# The second-virial correction to the law of mass action

In an ideal gas, an inert component added at fixed temperature and volume leaves a chemical equilibrium where it was. This guide derives the shift that appears when the molecules interact in pairs, and evaluates it for a model of $\mathrm{I_2 \rightleftharpoons 2\,I}$ in compressed nitrogen. At each **Predict**, write down your answer before reading on.

## 1. Premises and conventions

1. The system is a single gas phase at temperature $T$, in a volume $V$ large enough that wall terms can be dropped. Translation is classical.
2. A molecule of species $i$ has mass $m_i$, thermal wavelength $\Lambda_i=h/\sqrt{2\pi m_ikT}$ and internal partition function $q_i(T)$, which its neighbours do not alter. All $q_i$ share one zero of energy, so they contain the bond energies.
3. Molecules interact through spherical pair potentials $u_{ij}(r)=u_{ji}(r)$ that have a repulsive core and decay faster than $r^{-3}$.
4. Each state is counted once. Two atoms bound into a molecule belong to the molecular species, and those states are excluded from the atom–atom interaction.
5. The pressure is expanded through second order in the densities, and the interaction part of each chemical potential through first order.

The results hold within these premises. The reaction has stoichiometric coefficients $\nu_i$, positive for products, negative for reactants and zero for inert species, with $\Delta\nu=\sum_i\nu_i$. Number densities are $n_i$, molar concentrations are $c_i=n_i/N_A$, their sum is $c$, and mole fractions are $x_i=c_i/c$. Chemical potentials $\mu_i$ are molar. The standard concentration $c^\circ$ and standard pressure $p^\circ$ make the equilibrium constants dimensionless.

## 2. From pairs of molecules to the pressure

Define the activity of species $i$, which has the dimension of a number density:

$$z_i=\frac{q_i}{\Lambda_i^3}\,e^{\mu_i/RT}. \tag{1}$$

Ordered by the number of molecules present, the grand partition function is

$$\Xi=1+V\sum_i z_i+\frac12\sum_{i,j}z_iz_j\iint e^{-u_{ij}/kT}\,d^3r_1\,d^3r_2+\dots$$

For like molecules the factor $1/2$ accounts for indistinguishability. For unlike molecules it compensates for the double sum, which lists each pair twice.

Write the Boltzmann factor as $1+(e^{-u_{ij}/kT}-1)$. The first part integrates to $V^2$. In centre-of-mass and relative coordinates the second gives $-2Vb_{ij}$, where

$$b_{ij}=-2\pi\int_0^\infty\left(e^{-u_{ij}(r)/kT}-1\right)r^2\,dr,\qquad B_{ij}=N_Ab_{ij}. \tag{2}$$

Premise 3 makes this integral converge. The $B_{ij}=B_{ji}$ are the molar second virial coefficients.

> **Predict.** The relation $pV=kT\ln\Xi$ requires $\ln\Xi$ to be proportional to $V$. What removes the term in $V^2$?

The logarithm removes it. In $\ln(1+y)=y-y^2/2+\dots$, the square of the one-molecule term contributes $-\tfrac12V^2(\sum_i z_i)^2$, which cancels the $V^2$ part of the pair term. Through second order,

$$\frac{p}{kT}=\sum_i z_i-\sum_{i,j}b_{ij}z_iz_j. \tag{3}$$

## 3. Eliminating the activities

The mean number of molecules of species $i$ is $z_i\,\partial\ln\Xi/\partial z_i$, so $n_i=z_i\,\partial(p/kT)/\partial z_i$.

> **Predict.** What numerical factor multiplies $b_{ij}$ after the differentiation?

The factor is 2, because $z_i$ occurs in both positions of the symmetric double sum:

$$n_i=z_i\Big(1-2\sum_j b_{ij}z_j\Big).$$

At lowest order $z_j=n_j$, and this may be used inside the correction term. Taking logarithms then gives

$$\ln\frac{z_i}{n_i}=2\sum_j b_{ij}n_j=2\sum_jB_{ij}c_j. \tag{4}$$

Now insert $z_i=n_i(1+2\sum_jb_{ij}n_j)$ into (3). The linear term supplies $+2\sum_{i,j}b_{ij}n_in_j$, and the quadratic term subtracts half of that. The compression factor is therefore

$$Z\equiv\frac{p}{cRT}=1+B_{\rm mix}c,\qquad B_{\rm mix}=\sum_{i,j}x_ix_jB_{ij}. \tag{5}$$

Solving (1) for $\mu_i$ and using (4) gives

$$\mu_i=RT\ln\frac{N_Ac_i\Lambda_i^3}{q_i}+2RT\sum_jB_{ij}c_j. \tag{6}$$

The first term is the ideal-gas chemical potential. The second raises it when the $B_{ij}$ are positive, which by (2) means that repulsion outweighs attraction.

## 4. Mass action in concentrations

An advance $d\xi$ of the reaction changes the amount of species $i$ by $\nu_i\,d\xi$. At fixed $T$ and $V$ the Helmholtz energy changes by $\sum_i\nu_i\mu_i\,d\xi$. At its minimum,

$$\sum_i\nu_i\mu_i=0. \tag{7}$$

> **Predict.** An inert gas has $\nu_i=0$. Does it drop out when (6) is inserted into (7)?

It drops out of the sum over $i$, but remains in the sum over collision partners $j$. Define the true constant, a function of temperature, and the apparent constant, formed from the equilibrium concentrations:

$$K_c=\prod_i\left(\frac{q_i}{N_Ac^\circ\Lambda_i^3}\right)^{\nu_i},\qquad K_c^{\rm app}=\prod_i\left(\frac{c_i}{c^\circ}\right)^{\nu_i}.$$

After division by $RT$, the ideal terms in (7) add up to $\ln K_c^{\rm app}-\ln K_c$. Moving the interaction terms to the other side gives

$$\boxed{\ln K_c^{\rm app}=\ln K_c-2\sum_{i,j}\nu_iB_{ij}c_j} \tag{8}$$

Interactions thus lower $K_c^{\rm app}$ when they raise the summed chemical potential of the products more than that of the reactants.

## 5. Mass action in pressures

The fugacity coefficient $\varphi_i$ is defined by

$$\mu_i=\mu_i^\circ+RT\ln\frac{\varphi_ix_ip}{p^\circ},\qquad \mu_i^\circ=RT\ln\frac{p^\circ\Lambda_i^3}{kTq_i},$$

where $\mu_i^\circ$ belongs to the pure ideal gas at $p^\circ$. Comparison with (1) shows that $\varphi_ix_ip=z_ikT$.

> **Predict.** Is $\ln\varphi_i$ just the right side of (4), with $c_j$ replaced by $x_jp/RT$?

No: the pressure carries a correction of its own. Since $x_ip=Zn_ikT$, we have $\varphi_i=z_i/(n_iZ)$, and so

$$\ln\varphi_i=2c\sum_jx_jB_{ij}-\ln Z.$$

To first order, $\ln Z=B_{\rm mix}c$, and $c$ may be replaced by $p/RT$ in both terms:

$$\ln\varphi_i=\Big(2\sum_jx_jB_{ij}-B_{\rm mix}\Big)\frac{p}{RT}. \tag{9}$$

Insert the definition of $\varphi_i$ into (7). With $K_x=\prod_ix_i^{\nu_i}$ and $\ln K_p=-\sum_i\nu_i\mu_i^\circ/RT$, the result is

$$\boxed{K_p(T)=K_x\left(\frac{p}{p^\circ}\right)^{\Delta\nu}\prod_i\varphi_i^{\nu_i}} \tag{10}$$

The expression for $\mu_i^\circ$ gives $K_p=K_c(c^\circ RT/p^\circ)^{\Delta\nu}$. Define $K_p^{\rm app}=K_x(p/p^\circ)^{\Delta\nu}$ and use $x_ip=Zc_iRT$ to obtain

$$\frac{K_p^{\rm app}}{K_p}=Z^{\Delta\nu}\,\frac{K_c^{\rm app}}{K_c}. \tag{11}$$

For one and the same equilibrium state, the two correction factors differ by $Z^{\Delta\nu}$.

## 6. When does the Lewis–Randall rule hold?

The Lewis–Randall rule replaces $\varphi_i$ by the value $\varphi_i^*$ for pure $i$ at the same $T$ and $p$. Setting $x_i=1$ in (9) gives $\ln\varphi_i^*=B_{ii}\,p/RT$.

> **Predict.** What relation among the $B_{ij}$ makes this replacement correct at every composition?

Introduce $\delta_{ij}=2B_{ij}-B_{ii}-B_{jj}$, which vanishes for $i=j$. Because the mole fractions sum to one,

$$2\sum_jx_jB_{ij}=B_{ii}+\sum_jx_jB_{jj}+\sum_jx_j\delta_{ij},$$

$$B_{\rm mix}=\sum_jx_jB_{jj}+\frac12\sum_{j,l}x_jx_l\delta_{jl}.$$

Subtracting these in (9) leaves

$$\ln\frac{\varphi_i}{\varphi_i^*}=\Big(\sum_jx_j\delta_{ij}-\frac12\sum_{j,l}x_jx_l\delta_{jl}\Big)\frac{p}{RT}. \tag{12}$$

If every $\delta_{ij}$ vanishes, the rule holds. Conversely, for a trace of $i$ in pure $j$ the bracket equals $\delta_{ij}$, so the rule requires $\delta_{ij}=0$. At this order it holds for all species at all compositions if and only if

$$B_{ij}=\tfrac12\,(B_{ii}+B_{jj})\quad\text{for every pair.}$$

Test this on hard spheres of diameters $\sigma_i$, with contact distances $\sigma_{ij}=(\sigma_i+\sigma_j)/2$. Equation (2) gives $B_{ij}=\tfrac{2\pi}{3}N_A\sigma_{ij}^3$, and hence

$$\delta_{ij}=-\frac{\pi}{2}N_A(\sigma_i+\sigma_j)(\sigma_i-\sigma_j)^2.$$

A difference in size is enough to break the rule.

## 7. Iodine diluted in nitrogen

Label the I atom $a$, the $\mathrm{I_2}$ molecule $m$ and the $\mathrm{N_2}$ solvent $s$. Then $\nu_a=2$, $\nu_m=-1$, $\nu_s=0$ and $\Delta\nu=1$. As a further premise take the trace limit $x_s\to1$, in which $c=c_s$ and $B_{\rm mix}=B_{ss}$.

> **Predict.** Which of the six virial coefficients survive in (8), and which in (10)?

In (8) the terms with $j=s$ remain, so the two iodine–nitrogen coefficients survive:

$$\ln\frac{K_c^{\rm app}}{K_c}=-2Dc_s,\qquad D=2B_{as}-B_{ms}. \tag{13}$$

In (9) we have $\ln\varphi_i=(2B_{is}-B_{ss})p/RT$, so (10) contains $B_{ss}$ as well:

$$\ln\frac{K_p^{\rm app}}{K_p}=-(2D-B_{ss})\frac{p}{RT}. \tag{14}$$

The Lewis–Randall rule would put $2B_{aa}-B_{mm}$ in place of $2D-B_{ss}$, and so would predict the same correction in every solvent.

To find the composition, let $c_t$ be the total iodine concentration counted as $\mathrm{I_2}$, and $\alpha$ the dissociated fraction. Then $c_a=2\alpha c_t$ and $c_m=(1-\alpha)c_t$. The definition of $K_c^{\rm app}$ becomes a quadratic equation, whose positive root is the solution:

$$\frac{\alpha^2}{1-\alpha}=\kappa\equiv\frac{K_c^{\rm app}c^\circ}{4c_t},\qquad \alpha=\frac{2}{1+\sqrt{1+4/\kappa}}. \tag{15}$$

## 8. Numerical illustration

Take $T$ = 1000 K, $c_s$ = 2000 mol/m³ and $c_t$ = 0.1 mol/m³. Assume $K_c$ = 0.04 for $c^\circ$ = 1 mol/m³.

Model each pair by a square well: $u$ is infinite for $r<\sigma$, equals $-\varepsilon$ for $\sigma<r<\lambda\sigma$, and is zero beyond. The bracket in (2) is $-1$ in the core and $e^{\varepsilon/kT}-1$ in the well, so

$$B=\frac{2\pi}{3}N_A\sigma^3\left[1-(\lambda^3-1)\left(e^{\varepsilon/kT}-1\right)\right]. \tag{16}$$

We assume $\lambda$ = 1.5 for all three pairs, with the assumed diameters and well depths in the table. The results below are those of this model.

| Pair | Assumed $\sigma$ (nm) | Assumed $\varepsilon/k$ (K) | $B$ from (16) (cm³/mol) |
|---|---|---|---|
| I–N₂ | 0.36 | 150 | 36.2 |
| I₂–N₂ | 0.42 | 200 | 44.3 |
| N₂–N₂ | 0.33 | 100 | 34.0 |

> **Predict.** The molecule has a larger coefficient with nitrogen than the atom has. Does adding nitrogen at fixed volume raise or lower the dissociation?

It lowers it, because one molecule is to be compared with two atoms: $D$ = 28.1 cm³/mol is positive. Equation (13) gives $2Dc_s$ = 0.113 and $K_c^{\rm app}/K_c$ = 0.8935.

By (5), $Z$ = 1.068 and the pressure is 17.8 MPa. Equation (14) then gives $K_p^{\rm app}/K_p$ = 0.9535, while converting the concentration result through (11) gives 0.9543. The two routes agree to first order in density, so their difference comes from the higher orders dropped under premise 5. Both values lie closer to one than $K_c^{\rm app}/K_c$, because $Z>1$ offsets part of the shift.

The comparison of (13) with (14) and with the conversion through (11) is extended in the plot to other nitrogen concentrations, with $T$ = 1000 K and the tabulated $B_{ij}$ held fixed. Both correction factors start at the ideal-gas value of one and fall as nitrogen is added, $K_c^{\rm app}/K_c$ the faster. The two routes to $K_p^{\rm app}/K_p$ share their initial slope and separate only slowly, as the orders dropped under premise 5 grow.

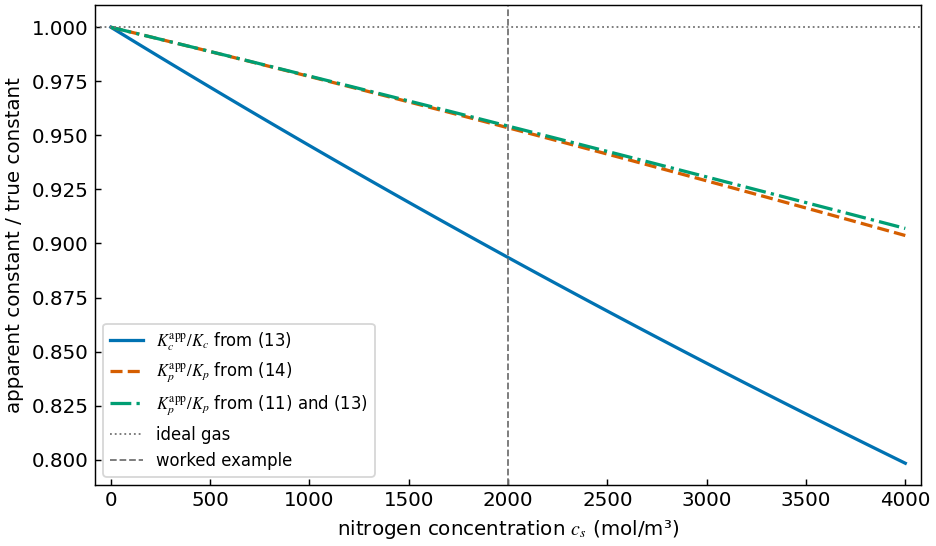

Finally, (15) gives $\alpha$ = 0.270 without nitrogen, where $K_c^{\rm app}=K_c$, and $\alpha$ = 0.258 with it. In this model the chemically inert nitrogen reduces the concentration of free iodine atoms by 4.7 percent at unchanged temperature and volume.